How do I get the distribution of local fields out of ferroelectric switching data?

I am working with a model of a ferroelectric memory oxide. The film is 10 nm thick and lies between two flat metal electrodes. It contains crystalline regions, which are polar and can switch, and amorphous regions, which cannot. The crystalline regions fill a fraction φ = 0.8 of the volume.

Before each pulse, every crystalline region is polarised against the field that is about to be applied. I then apply a square pulse of voltage V and duration t. F is the polarisation switched by the end of the pulse, divided by the total switchable polarisation. These are my made-up readings of the voltage at which F reaches three levels:

t = 1 × 10⁻⁶ s: F = 1/10 at 1.55 V, F = 1/2 at 2.04 V, F = 9/10 at 2.69 V

t = 1 × 10⁻⁴ s: F = 1/10 at 1.11 V, F = 1/2 at 1.46 V, F = 9/10 at 1.92 V

t = 0.01 s: F = 1/10 at 0.86 V, F = 1/2 at 1.14 V, F = 9/10 at 1.49 V

The model has these premises:

• The applied field is E = V/d. The local field component along it is sE, where the number s depends on position but not on E or t.

• In the crystalline regions s is positive and has a continuous density g(s), normalised to 1 over the crystalline volume.

• A crystalline region in a constant local field e switches abruptly after the time τ(e) = t₀ exp(Eₐ/e). I assume t₀ = 1 × 10⁻¹¹ s and Eₐ = 2 V/nm for all of them.

• All crystalline regions have the same switchable polarisation per unit volume, so F is also the switched fraction of the crystalline volume.

My questions:

(a) Should the data for the three durations fall on one curve, and do they?

(b) How do I obtain g(s)? Is it the slope dF/d(ln E) plotted against s, or is another factor needed?

(c) What F should I expect for 1.9 V applied for 1 × 10⁻⁵ s, and how widely are the switching times spread at that voltage?

(d) What is the mean local field in the amorphous regions?

ANSWER

1. One variable replaces two

A region has switched by the end of the pulse if τ(sE) < t. For t > t₀, take the logarithm of t₀ exp(Eₐ/(sE)) < t. This gives Eₐ/(sE) < ln(t/t₀), or

sE > Eth(t), with Eth(t) = Eₐ / ln(t/t₀).

The activation law has thus become a threshold that falls as the pulse gets longer. For your three durations,

Eth(1 × 10⁻⁶ s) = 0.174 V/nm
Eth(1 × 10⁻⁴ s) = 0.124 V/nm
Eth(0.01 s) = 0.0965 V/nm

Now define the dimensionless field u = E/Eth(t). The switching condition becomes s > 1/u, and the switched fraction is the part of the distribution above that limit:

F(E, t) = ∫ g(s) ds, taken from s = 1/u to ∞.

E and t enter through the lower limit alone, and that limit contains them in the single combination u. Hence F(E, t) = Φ(u), with one function Φ for all pulse durations. This step uses two premises: g is independent of E and t, and all crystalline regions share the threshold Eth(t).

2. Do the readings collapse?

Each voltage is converted by u = V/(d Eth). For the first reading,

u = 1.55 V / (10 nm × 0.174 V/nm) = 0.892.

The volts and nanometres cancel. In the order of your three durations, the nine readings become

F = 1/10: u = 0.892, 0.895, 0.891
F = 1/2: u = 1.17, 1.18, 1.18
F = 9/10: u = 1.55, 1.55, 1.54

At each level the largest and smallest u differ by less than 1 %. The voltages themselves differ much more: at F = 1/2 the largest is 1.79 times the smallest. So the readings do collapse, to within 1 % in u.

This comparison tests t₀ but not Eₐ. The half-switching voltage is proportional to Eth, so the ratio of its values for the shortest and the longest pulse should be

ln(0.01 s / t₀) / ln(1 × 10⁻⁶ s / t₀) = 1.80,

and Eₐ has cancelled. The readings give 1.79. I return to the consequence for s in section 8.

For the rest of the calculation I take the geometric mean of the three u values at each level:

u_lo = 0.893 at F = 1/10
u_h = 1.18 at F = 1/2
u_hi = 1.55 at F = 9/10

3. From the collapsed curve to g(s)

Differentiate F = ∫ g(s) ds with respect to u. The variable sits in the lower limit, which contributes a minus sign, and the derivative of 1/u contributes a second one:

dF/du = −g(1/u) × (−1/u²) = g(1/u)/u².

Multiplying by u turns the left side into a logarithmic slope:

dF/d(ln u) = g(1/u)/u.

With s = 1/u the right side is s g(s). Therefore

g(s) = (1/s) dF/d(ln u), evaluated at u = 1/s.

So the answer to (b) is that you do need another factor, 1/s. At fixed t the threshold is a constant, so d(ln u) = d(ln E) = d(ln V), and you can take the slope directly from a plot of F against ln V. The conversion to s still needs Eth.

The factor has a simple meaning. The logarithmic slope is the density of regions per unit of ln s, while g is the density per unit of s. Since d(ln s) = ds/s, the two differ by the factor s.

The area under the curve shows what happens if the factor is left out. Plotted against s, the bare slope has the area

∫ s g(s) ds = ⟨s⟩,

which is the mean of s over the crystalline volume. A normalised density must have the area 1. In section 7 the mean comes out as 0.872, so for your film the bare slope would not be normalised.

4. What the readings say without a fitted curve

Even three levels fix the content of g in two intervals. Between u_lo and u_h, F rises by 4/10. Hence 4/10 of the crystalline volume has s between 1/u_h = 0.849 and 1/u_lo = 1.12. The mean density there is

(4/10) / (1.12 − 0.849) = 1.48.

Between u_h and u_hi, F rises by another 4/10. The corresponding interval of s runs from 0.647 to 0.849, and the mean density is 1.97. High applied fields reveal the regions with small s, because these are the last to reach the threshold.

5. A smooth density

A slope at every u requires an interpolation. I assume the form

F = 1 / (1 + (u_h/u)^m)

for all u > 0. It can be rearranged to

ln[F/(1 − F)] = m ln(u/u_h),

which is a straight line of slope m in ln u. At F = 1/10 the left side is −ln 9, and at F = 9/10 it is +ln 9. The two outer levels therefore give

m = 2 ln 9 / ln(u_hi/u_lo) = 8.00.

The middle level supplies u_h. Since m and u_h are two parameters for three levels, there is one check left: at u_lo and u_hi the curve gives F = 0.099 and 0.899, each within 1/100 of the reading.

To find the slope, differentiate the straight line. The derivative of ln[F/(1 − F)] with respect to F is 1/[F(1 − F)], so

dF/d(ln u) = m F (1 − F).

Section 3 then gives the density as g = u m F(1 − F) at s = 1/u. Written in terms of s, with s_h = 1/u_h = 0.849, it is

g(s) = (m/s_h) (s/s_h)^(m−1) / [1 + (s/s_h)^m]².

Here s_h is the median of s: half of the crystalline volume lies above it. Some values along the curve are

F = 1/10: u = 0.894, s = 1.12, g = 0.644
F = 1/4: u = 1.03, s = 0.974, g = 1.54
F = 1/2: u = 1.18, s = 0.849, g = 2.35
F = 3/4: u = 1.35, s = 0.740, g = 2.03
F = 9/10: u = 1.55, s = 0.645, g = 1.12

The factor 1/s also moves the maximum. The bare slope m F(1 − F) is largest at F = 1/2, that is at s = s_h. For g itself, put x = s/s_h and set the derivative of ln g to zero:

(m − 1)/x − 2m x^(m−1)/(1 + x^m) = 0.

Multiplying by x(1 + x^m) gives (m − 1)(1 + x^m) = 2m x^m, so x^m = (m − 1)/(m + 1). The most probable s is

s_p = s_h [(m − 1)/(m + 1)]^(1/m) = 0.823,

which lies below the median.

The density g(s) is higher than the bare slope dF/d(ln u) below s = 1 and lower above it, and it peaks at a slightly smaller s. Both are plotted against s = 1/u for the assumed form of F, with m = 8.00 and s_h = 0.849 held fixed. The vertical lines at s = 0.647 and s = 1.12 mark the outer levels of the readings; beyond them the curves are an extrapolation.

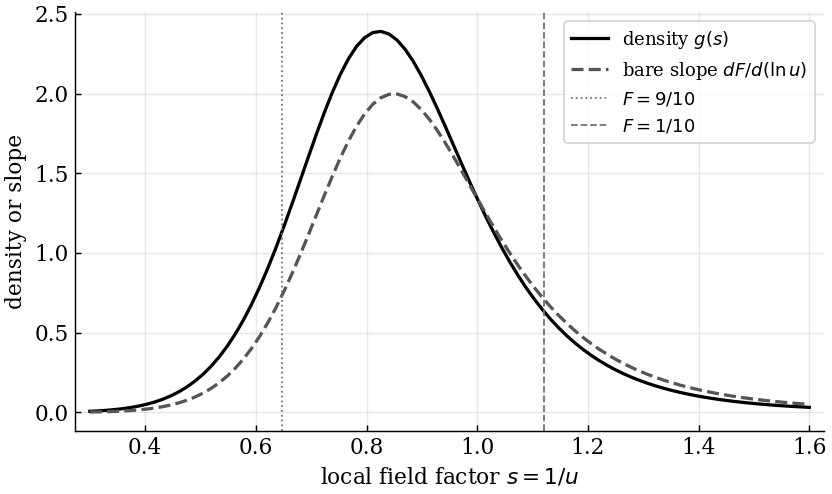

6. The new pulse and the spread of switching times

For the pulse in (c), the applied field is

E = 1.9 V / 10 nm = 0.190 V/nm,

and the threshold is

Eth(1 × 10⁻⁵ s) = 2 V/nm / ln(1 × 10⁻⁵ s / 1 × 10⁻¹¹ s) = 0.145 V/nm.

Their ratio is u = 1.31. This lies between u_lo and u_hi, so the curve is used inside the range of the readings. The switched fraction is

F = 1 / (1 + (1.18/1.31)^m) = 0.704.

The same curve gives the time at which a chosen fraction has switched. Let u_F be the value of u that belongs to F. Setting E/Eth(t) = u_F and inserting Eth gives ln(t/t₀) = Eₐ u_F/E, hence

t_F = t₀ exp(Eₐ u_F/E).

The exponent is a field divided by a field, so t_F has the unit of t₀. At 1.9 V, with u_F from the list in section 5,

F = 1/10 is reached after 1.2 × 10⁻⁷ s
F = 1/2 is reached after 2.4 × 10⁻⁶ s
F = 9/10 is reached after 1.2 × 10⁻⁴ s

The last time is 990 times the first, a spread of 3.0 decades. All crystalline regions obey the same activation law here, so the whole spread comes from the distribution of s.

The general expression for the ratio of the last time to the first is

exp[Eₐ (u₂ − u₁)/E],

where u₁ and u₂ belong to F = 1/10 and F = 9/10. Its logarithm is inversely proportional to E. Doubling the voltage would halve the number of decades, while the curve of F against ln E would keep its width.

7. The mean field in the amorphous regions

This part needs the mean of s over the crystalline regions. For a positive quantity, the mean is the integral of the fraction lying above x:

⟨s⟩ = ∫ dx / [1 + (x/s_h)^m], from x = 0 to ∞.

For m > 1 this is a standard integral, and

⟨s⟩ = s_h (π/m)/sin(π/m) = 0.872.

The electrodes supply a second relation. Follow a straight line through the film, normal to the electrodes. The normal component of the field, integrated along this line, equals V. Its average along the line is therefore V/d = E. This holds for every such line, so the average of sE over the whole film is E, and the average of s over the whole film is 1.

Splitting that average into crystalline and amorphous parts gives

φ⟨s⟩ + (1 − φ)⟨s⟩_am = 1,

⟨s⟩_am = (1 − φ⟨s⟩)/(1 − φ) = 1.51.

For the 1.9 V pulse, the mean normal field in the amorphous regions is

1.51 × 0.190 V/nm = 0.288 V/nm,

compared with 0.166 V/nm in the crystalline regions. In this model the amorphous regions carry more than their share of the voltage.

8. Which of these results depend on Eₐ?

Suppose the true activation field is λEₐ and the readings stay as they are. Then Eth is multiplied by λ, every u is divided by λ, and every s = 1/u is multiplied by λ. The exponent m depends on a ratio of two u values, so it stays the same.

The results in section 6 do not change. F contains the ratio u_h/u, and t_F contains the product Eₐ u_F; λ cancels in both. You can predict switched fractions and switching times without knowing the absolute scale of s.

The density keeps its shape, but its s axis is stretched by λ and its height is divided by λ. The amorphous mean changes to

(1 − φλ⟨s⟩)/(1 − φ).

With λ = 1.1 this is 1.16 instead of 1.51. A change in ⟨s⟩ is passed on to ⟨s⟩_am with the opposite sign and the factor φ/(1 − φ) = 4.0. The answer to (d) therefore rests on the assumed Eₐ, and an independent value of Eₐ is what you would need to fix it.